# Path averaging with a correlation floor

A path built from many stages averages out part of its delay variation. The part that all stages share does not average out, and it sets a floor under the relative spread. The six problems below derive this floor and apply it to a clock-tree branch of 10 buffers.

**Premises and conventions.**

- The path delay is the sum $T = D_1 + D_2 + \dots + D_N$ of the stage delays. The delay of the wire behind a buffer is counted in that buffer's stage.
- Every stage delay has the same mean $m > 0$ and the same standard deviation $s > 0$, taken over the population of manufactured dies. "Spread" means standard deviation.
- Every pair of different stages has the same correlation coefficient $\rho$, so their covariance is $\rho s^2$.
- The relative spread of a path of $N$ stages is $R_N = \sigma_T/\langle T\rangle$, where $\sigma_T$ is the standard deviation of $T$ and angle brackets denote the mean over dies.

The numerical examples use a model buffer with an assumed mean delay $m$ of 20 ps, an assumed spread $s$ of 1.6 ps and an assumed pair correlation $\rho$ of 0.25. Its stage ratio $s/m$ is 8 %.

## Problem 1: Two buffers in series

Find the standard deviation and the relative spread of a path of two buffers. What do they become for $\rho = 1$, $0$ and $-1$?

### Solution

Write each delay as its mean plus a deviation, $D_i = m + \delta_i$. The premises then read

$$\langle\delta_i\rangle = 0,\qquad \langle\delta_i^2\rangle = s^2,\qquad \langle\delta_1\delta_2\rangle = \rho s^2 .$$

The mean path delay is $2m$, whatever the correlation. The variance is the mean square of the total deviation:

$$\sigma_T^2 = \langle(\delta_1+\delta_2)^2\rangle = \langle\delta_1^2\rangle + \langle\delta_2^2\rangle + 2\langle\delta_1\delta_2\rangle = 2s^2(1+\rho).$$

Taking the root and dividing by $2m$ gives

$$R_2 = \frac{s}{m}\sqrt{\frac{1+\rho}{2}} .$$

The three cases are:

- $\rho = 1$: $R_2 = s/m$. The two deviations are equal on every die, and a second buffer brings no averaging.
- $\rho = 0$: $R_2 = (s/m)/\sqrt2$. This is the averaging of uncorrelated stages.
- $\rho = -1$: $R_2 = 0$. A slow first buffer is compensated by an equally fast second one.

For the model buffer, the two-stage path has a standard deviation of 2.53 ps and a relative spread of 6.32 %.

## Problem 2: N buffers in series

Extend the result to $N$ buffers. How does it change if the pair correlations are not all equal?

### Solution

The mean is $\langle T\rangle = Nm$. Squaring the total deviation produces a double sum:

$$\sigma_T^2 = \Big\langle\Big(\sum_{i=1}^N\delta_i\Big)^2\Big\rangle = \sum_{i=1}^N\sum_{j=1}^N\langle\delta_i\delta_j\rangle .$$

The sum has $N^2$ terms of two kinds:

- $N$ terms with $i=j$, each equal to $s^2$;
- $N(N-1)$ terms with $i\neq j$, each equal to $\rho s^2$.

Therefore

$$\sigma_T^2 = Ns^2 + N(N-1)\rho s^2 = Ns^2\,[1+(N-1)\rho],$$

and division by the mean gives the relative spread

$$\boxed{R_N = \frac{\sigma_T}{Nm} = \frac{s}{m}\sqrt{\frac{1+(N-1)\rho}{N}}}$$

For $N=2$ this reproduces Problem 1. For $N=1$ it returns $s/m$.

The derivation used means, variances and covariances, but no shape of the delay distribution. The formula therefore holds for skewed stage delays as well as for normal ones, provided the variances are finite.

Now let the pair correlations $\rho_{ij}$ differ, while $m$ and $s$ stay common to all stages. Define their average over all different pairs,

$$\bar\rho = \frac{1}{N(N-1)}\sum_{i\neq j}\rho_{ij}.$$

The terms with $i\neq j$ then add up to $N(N-1)\bar\rho s^2$, and the boxed formula holds with $\bar\rho$ in place of $\rho$. In that case $\bar\rho$ may itself depend on $N$. The limit taken in Problem 4 keeps $\rho$ fixed as stages are added.

## Problem 3: Which correlations are possible?

Two buffers can have $\rho=-1$. Can 10 buffers all have $\rho=-1$ with one another? Find the range of $\rho$ for $N \ge 2$ stages, and the range that remains if the same $\rho$ is to hold for paths of every length.

### Solution

The covariance matrix $C$ has $s^2$ on its diagonal and $\rho s^2$ elsewhere. For any weights $w_i$, the variance of $\sum_i w_i\delta_i$ is $w^{\mathsf T}Cw$, and a variance cannot be negative. So no eigenvalue of $C$ may be negative.

The eigenvalues follow from two kinds of vector:

- The vector with all entries 1 gives $s^2[1+(N-1)\rho]$ in each row. This is one eigenvalue, and it belongs to the common motion of all stages.
- A vector whose entries add up to zero gives $s^2(1-\rho)$ times itself. There are $N-1$ independent vectors of this kind.

Both eigenvalues are non-negative when

$$-\frac{1}{N-1}\le\rho\le 1 .$$

Conversely, any symmetric matrix without negative eigenvalues is the covariance matrix of some set of random deviations, so the whole range is possible.

For 10 buffers the lower bound is $-1/9$, which rules out $\rho=-1$. Ten delays cannot all oppose one another: if two of them both oppose a third, those two move together.

If one fixed $\rho$ is to hold for every $N$, it must satisfy $\rho\ge-1/(N-1)$ however large $N$ becomes. The bound rises towards zero, which leaves $0\le\rho\le1$. This is the range used from here on.

## Problem 4: The part that does not average out

Represent the correlated delays by one shared and $N$ private random variables. Use this representation to find the limit of $R_N$ for a long path.

### Solution

Take independent random variables $G, X_1,\dots,X_N$, each with mean 0 and variance 1, and set

$$D_i = m + s\sqrt{\rho}\,G + s\sqrt{1-\rho}\,X_i .$$

The variable $G$ has one value per die and acts on all buffers alike. Each $X_i$ acts on its own buffer. This construction meets the premises:

$$\langle\delta_i^2\rangle = s^2\rho + s^2(1-\rho) = s^2,\qquad \langle\delta_i\delta_j\rangle = s^2\rho\quad(i\ne j).$$

So $\rho$ is the fraction of a stage's variance that comes from the shared variable.

Now average the stage delays along the path:

$$\frac{T}{N} = m + s\sqrt\rho\,G + s\sqrt{1-\rho}\;\frac{1}{N}\sum_{i=1}^N X_i .$$

The mean of the $N$ private variables has variance $1/N$. The shared term enters every stage with the same value, so its average is $G$ itself, with variance 1. Adding the two independent contributions and dividing by $m^2$ gives

$$R_N^2 = \frac{s^2}{m^2}\left[\rho+\frac{1-\rho}{N}\right].$$

Since $\rho+(1-\rho)/N = [1+(N-1)\rho]/N$, this is the boxed formula of Problem 2 in another form. The second term vanishes as $N$ grows at fixed $\rho$, and therefore

$$\boxed{\lim_{N\to\infty}R_N = \frac{s}{m}\sqrt{\rho}}$$

For $\rho>0$ this limit is a floor above zero. For $0<\rho<1$ the relative spread falls towards it with each added stage and stays above it at every finite $N$, because $(1-\rho)/N$ is positive. For $\rho=1$ it equals $s/m$ at every length. For $\rho=0$ the floor is zero and $R_N=(s/m)/\sqrt N$.

The floor concerns the relative spread. The absolute spread $\sigma_T = NmR_N$ keeps growing, and for $\rho>0$ it approaches proportionality to $N$ instead of $\sqrt N$.

## Problem 5: How long is a long path?

At which length do the shared and private parts contribute equally to the path variance? How many stages bring $R_N$ to within a fraction $\varepsilon$ above its floor? Evaluate both for the model buffer, with $\varepsilon$ equal to 5 %.

### Solution

Take $0<\rho<1$. The two parts of $R_N^2$ are equal when $\rho=(1-\rho)/N$, which defines the crossover length

$$N_\times = \frac{1-\rho}{\rho}.$$

With it, the relative spread takes a compact form:

$$R_N = \frac{s}{m}\sqrt\rho\;\sqrt{1+\frac{N_\times}{N}} .$$

At $N=N_\times$ the path is a factor $\sqrt2$ above the floor. Beyond $N_\times$ the shared part is the larger one.

The requirement $R_N\le(1+\varepsilon)(s/m)\sqrt\rho$ becomes, after squaring,

$$1+\frac{N_\times}{N}\le(1+\varepsilon)^2\quad\Longrightarrow\quad N\ge\frac{N_\times}{2\varepsilon+\varepsilon^2}.$$

For the model buffer, $N_\times$ is 3.0, and the smallest whole number of stages that meets the requirement is 30.

The table compares the correlated path with a path of uncorrelated stages that have the same $m$ and $s$.

| Stages $N$ | $R_N$ with shared part (%) | $R_N$ for $\rho=0$ (%) |
|---:|---:|---:|
| 1 | 8 | 8 |
| 4 | 5.29 | 4 |
| 10 | 4.56 | 2.53 |
| 40 | 4.15 | 1.26 |
| 160 | 4.04 | 0.632 |

The last column halves each time $N$ is multiplied by four. The middle column settles towards the floor of 4 %.

The relative spread $R_N$ is plotted against the number of stages on logarithmic axes, for the model buffer with $s/m$ fixed at 8 % and $\rho$ at 0.25, and for uncorrelated stages with the same $s/m$. The uncorrelated spread falls along a straight line and passes below the floor, while the correlated spread flattens towards the floor from above. At the crossover length $N_\times$ the correlated path is still a factor $\sqrt2$ above it.

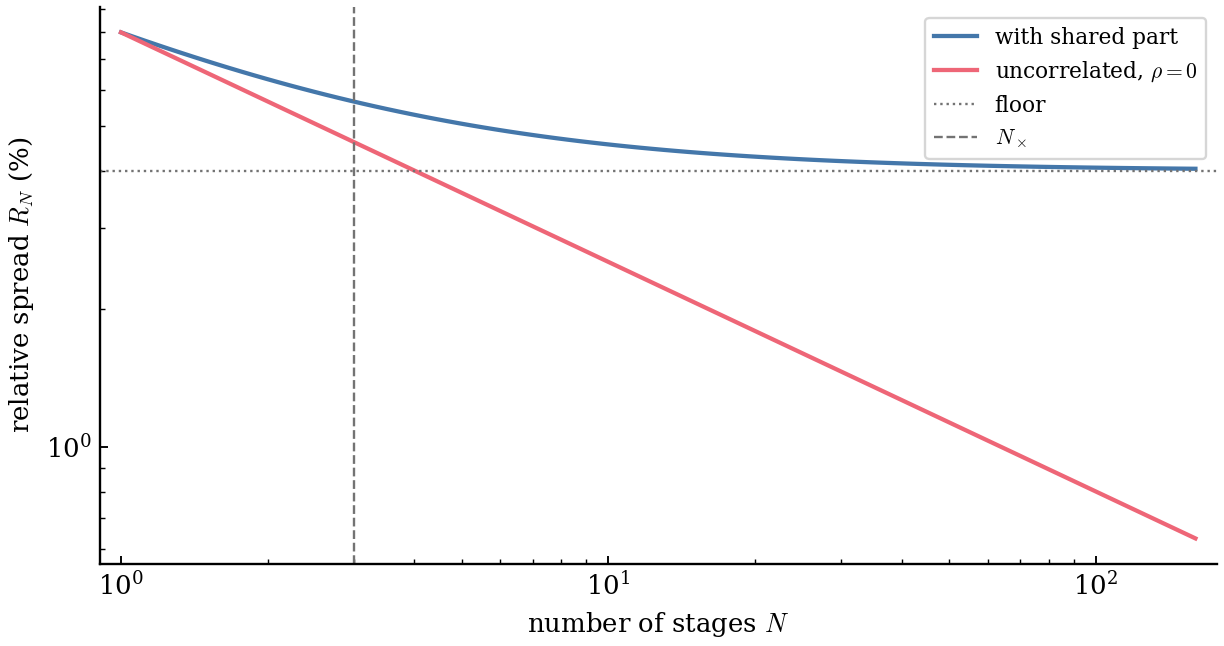

## Problem 6: A clock-tree branch of 10 buffers

A clock-tree branch consists of 10 model buffers in series, with the assumed parameters stated at the start.

(a) Find the mean, the standard deviation and the relative spread of its insertion delay, and compare the relative spread with the floor.

(b) A timing budget allows the mean plus three standard deviations, but computes the standard deviation as if the buffers were uncorrelated. Assume that the stage delays are jointly normal. On what fraction of dies does the branch exceed the budget?

(c) A second branch of the same make serves another group of flip-flops. All 20 buffers have the same pair correlation $\rho$. Find the spread of the skew between the branches.

(d) Either the shared or the private part of the stage spread can be halved. Which choice reduces the relative spread of the insertion delay more?

### Solution

**(a) Insertion delay.** The mean is $10m$, which is 200 ps. The standard deviation is

$$\sigma_T = s\sqrt{10\,(1+9\rho)},$$

which gives 9.12 ps. The relative spread is then 4.56 %, against a floor of 4 %. The branch lies a factor of 1.14 above its floor. Adding further identical buffers could lower the relative spread by no more than this factor, while the absolute spread would grow.

**(b) Budget.** Without correlation the standard deviation would be $s\sqrt{10}$, or 5.06 ps. The budget therefore holds a margin of 15.2 ps above the mean, whereas three true standard deviations are 27.4 ps. In units of the true standard deviation, the margin is

$$z = \frac{3s\sqrt{10}}{s\sqrt{10(1+9\rho)}} = \frac{3}{\sqrt{1+9\rho}},$$

which is 1.66. A sum of jointly normal delays is normal, so the fraction of dies over budget is

$$P = \tfrac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).$$

This is 4.80 %. The budget was meant to leave the one-sided three-sigma fraction, 0.135 %.

**(c) Skew.** Use the representation of Problem 4, with the same $G$ for both branches and private variables $X_i$ and $Y_i$. In the difference of the two insertion delays, the means and the shared terms cancel:

$$T_A-T_B = s\sqrt{1-\rho}\,\sum_{i=1}^{10}(X_i-Y_i).$$

The sum contains 20 independent terms of variance 1, hence

$$\sigma_{\text{skew}} = s\sqrt{20(1-\rho)},$$

which is 6.20 ps. Treating the two insertion delays as independent would give $\sqrt2\,\sigma_T$, or 12.9 ps. The shared variation that sets the floor of the insertion delay is absent from this skew.

**(d) Which part to reduce.** The shared part of the stage spread is $s\sqrt\rho$ and the private part is $s\sqrt{1-\rho}$. Halving either one removes three quarters of its contribution to $R_N^2$:

$$\text{shared: }\ \frac34\,\frac{s^2}{m^2}\,\rho,\qquad \text{private: }\ \frac34\,\frac{s^2}{m^2}\,\frac{1-\rho}{N}.$$

The shared reduction is the larger one when $N>N_\times$. The branch has 10 buffers and $N_\times$ is 3.0, so the condition is met. Halving the shared part brings the relative spread from 4.56 % to 2.97 %. Halving the private part brings it to 4.15 %.

For the skew of part (c) the choice is reversed: halving the private part halves $\sigma_{\text{skew}}$, and halving the shared part leaves it unchanged.